## Can the forbidden 442 reflection of silicon vanish at one temperature for X-rays but not for neutrons?

I want to work out the reflections with $h+k+l=4n+2$ ($n$ an integer) in the following model of silicon.

The origin is a bond midpoint, and the cubic cell has edge $a$. The fcc sublattices A and B are shifted by $\mp\frac a8(1,1,1)$, so the four bonds of an A atom point along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Each atom moves independently and classically, with displacement $\mathbf u=(x,y,z)$, in the potential

$$V=\tfrac12\alpha u^2\pm\beta xyz .$$

Upper signs refer to A. Each nucleus rigidly carries a spherical electron cloud of form factor $f_c$ and a bond-charge density

$$\rho_a=\pm C\,\xi\eta\zeta\,e^{-(\xi^2+\eta^2+\zeta^2)/2s^2},\qquad C>0,$$

where $(\xi,\eta,\zeta)$ is measured from the nucleus and $s$ is a width. The data are:

- Debye temperature $\Theta$ = 645 K (compiled value, Råsander 2015) and atomic mass $M$ = 28.09 amu, which fix $\alpha$ through the classical mean-square displacement of a Debye solid;
- assumed values $a$ = 5.4 Å, $\beta$ = 3 eV/Å³ and neutron scattering length $b$ = 4 fm;
- assumed form factors at 442, in electrons: $f_c$ = 6, and magnitude $f_a$ = 0.005 for the bond charge.

At what temperature does the X-ray 442 reflection vanish? What are the X-ray and neutron structure factors at 400 K and 600 K? And what happens to 600, which has the same scattering angle?

## Answer

Work to first order in $\beta$, with temperature-independent parameters, real $f_c$ and $b$, and kinematic intensities $I\propto|F|^2$. The scattering vector is $\mathbf Q=(2\pi/a)(h,k,l)$, and a scatterer at $\mathbf r$ contributes the phase $e^{i\mathbf Q\cdot\mathbf r}$.

### 1. Thermal average

The harmonic distribution $p_0$ is a Gaussian with variance $\sigma^2=k_BT/\alpha$ along each axis. Expanding the Boltzmann factor for an A atom gives

$$p_A=p_0\left(1-\frac{\beta xyz}{k_BT}\right),$$

which stays normalised because $\langle xyz\rangle_0=0$. The average of $e^{i\mathbf Q\cdot\mathbf u}$ then factorises into the one-dimensional integrals

$$\langle e^{iqx}\rangle_0=e^{-q^2\sigma^2/2},\qquad \langle x\,e^{iqx}\rangle_0=iq\sigma^2e^{-q^2\sigma^2/2},$$

the second being $-i\,\partial/\partial q$ of the first. The cubic term contains three factors of the second kind, and $i^3=-i$, so

$$\langle e^{i\mathbf Q\cdot\mathbf u}\rangle_A=e^{-W}(1+i\delta),$$

$$W=\frac{Q^2k_BT}{2\alpha},\qquad \delta=\left(\frac{2\pi}{a}\right)^3hkl\,\frac{\beta(k_BT)^2}{\alpha^3}.$$

### 2. Bond charge

The same integrals give the Fourier transform of $\rho_a$. The form factor of an A atom is $f_c-if_a$, with

$$f_a=(2\pi)^{3/2}Cs^9\,Q_xQ_yQ_z\,e^{-Q^2s^2/2}.$$

For $\beta>0$, both $f_a$ and $\delta$ have the sign of $hkl$, but they enter with opposite signs. The reason is that $xyz>0$ along the bonds of A: the bond charge adds electrons in those directions, while the cubic potential lowers the probability of finding the nucleus there.

Since the cloud moves rigidly, the two factors multiply:

$$g_A=e^{-W}(f_c-if_a)(1+i\delta),\qquad \operatorname{Im}g_A=e^{-W}(f_c\delta-f_a).$$

### 3. Sum over the cell

Inversion turns A into B, so $g_B=g_A^*$. For even $h,k,l$ the fcc translations supply a factor 4:

$$F=4\left(g_Ae^{-i\varphi}+g_A^*e^{i\varphi}\right),\qquad \varphi=\frac\pi4(h+k+l).$$

When $h+k+l=4n+2$, the phase is $e^{-i\varphi}=-i(-1)^n$, and $F=8(-1)^n\operatorname{Im}g_A$. Spherical atoms in harmonic wells have real $g_A$, which is why these reflections are called forbidden. In the present model, X-rays give

$$\boxed{F_X=8(-1)^ne^{-W}(f_c\delta-f_a)}$$

For nuclear scattering of neutrons, replace $f_c$ by $b$ and set $f_a=0$:

$$\boxed{F_N=8(-1)^n\,b\,e^{-W}\left(\frac{2\pi}{a}\right)^3hkl\,\frac{\beta(k_BT)^2}{\alpha^3}}$$

Because $\delta\propto T^2$, the X-ray amplitude passes through zero at a temperature $T_0$ given by

$$k_BT_0=\sqrt{\frac{\alpha^3f_a}{f_c\,\beta\,Q_xQ_yQ_z}}.$$

### 4. Numbers for 442

Averaging the equipartition result $k_BT/M\omega^2$ over the Debye spectrum $3\omega^2/\omega_D^3$ gives $\sigma^2=3k_BT/M\omega_D^2$. Here $\omega_D=k_B\Theta/\hbar$ = 8.44 × 10¹³ s⁻¹, so

$\alpha=M\omega_D^2/3$ = 111 N/m = 6.92 eV/Å².

For 442 we have $n=2$, $Q^2$ = 48.7 Å⁻² and $Q_xQ_yQ_z$ = 50.4 Å⁻³. Therefore

$(k_BT_0)^2$ = (331 eV³ Å⁻⁶ × 0.005) / (6 × 3 eV Å⁻³ × 50.4 Å⁻³) = 0.00183 eV².

This gives $k_BT_0$ = 42.7 meV. **The model's X-ray 442 reflection vanishes at 496 K.** The structure factors per cubic cell are:

| $T$ (K) | $W$ | $\delta$ | $F_X$ (electrons) | $F_N$ (fm) |
|---|---|---|---|---|
| 400 | 0.121 | 5.42 × 10⁻⁴ | −0.0124 | 0.0154 |
| 496 | 0.150 | 8.33 × 10⁻⁴ | 0 | 0.0229 |
| 600 | 0.182 | 0.00122 | 0.0155 | 0.0325 |

Below $T_0$ the bond charge dominates $F_X$. Above $T_0$ the anharmonic term dominates, and the sign is reversed.

The plot below shows $F_X/f_c$ and $F_N/b$ for 442 against temperature, with $\beta$ = 3 eV/Å³, $f_c$ = 6 and $f_a$ = 0.005 held fixed. The neutron curve is the anharmonic term $8e^{-W}\delta$ alone and stays positive. The X-ray curve is the same term plus the negative, slowly varying bond-charge term $-8e^{-W}f_a/f_c$, so it crosses zero at $T_0$ = 496 K.

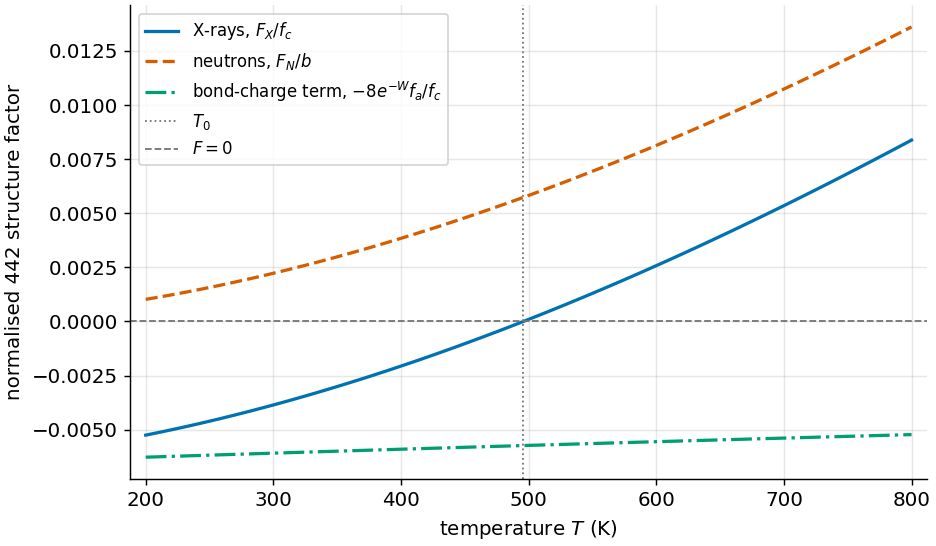

The neutron amplitude has no competing term, and its intensity follows $I_N\propto T^4e^{-2W}$. Between 400 K and 600 K the $T^4$ factor contributes 5.06 and the Debye–Waller factor 0.886, so the intensity rises by a factor of 4.48.

### 5. The 600 reflection

Both $\delta$ and $f_a$ are proportional to $hkl$, so both vanish when one index is zero. Although 600 has the same $Q$ and $W$ as 442, it is absent in this model at every temperature, for X-rays and for neutrons.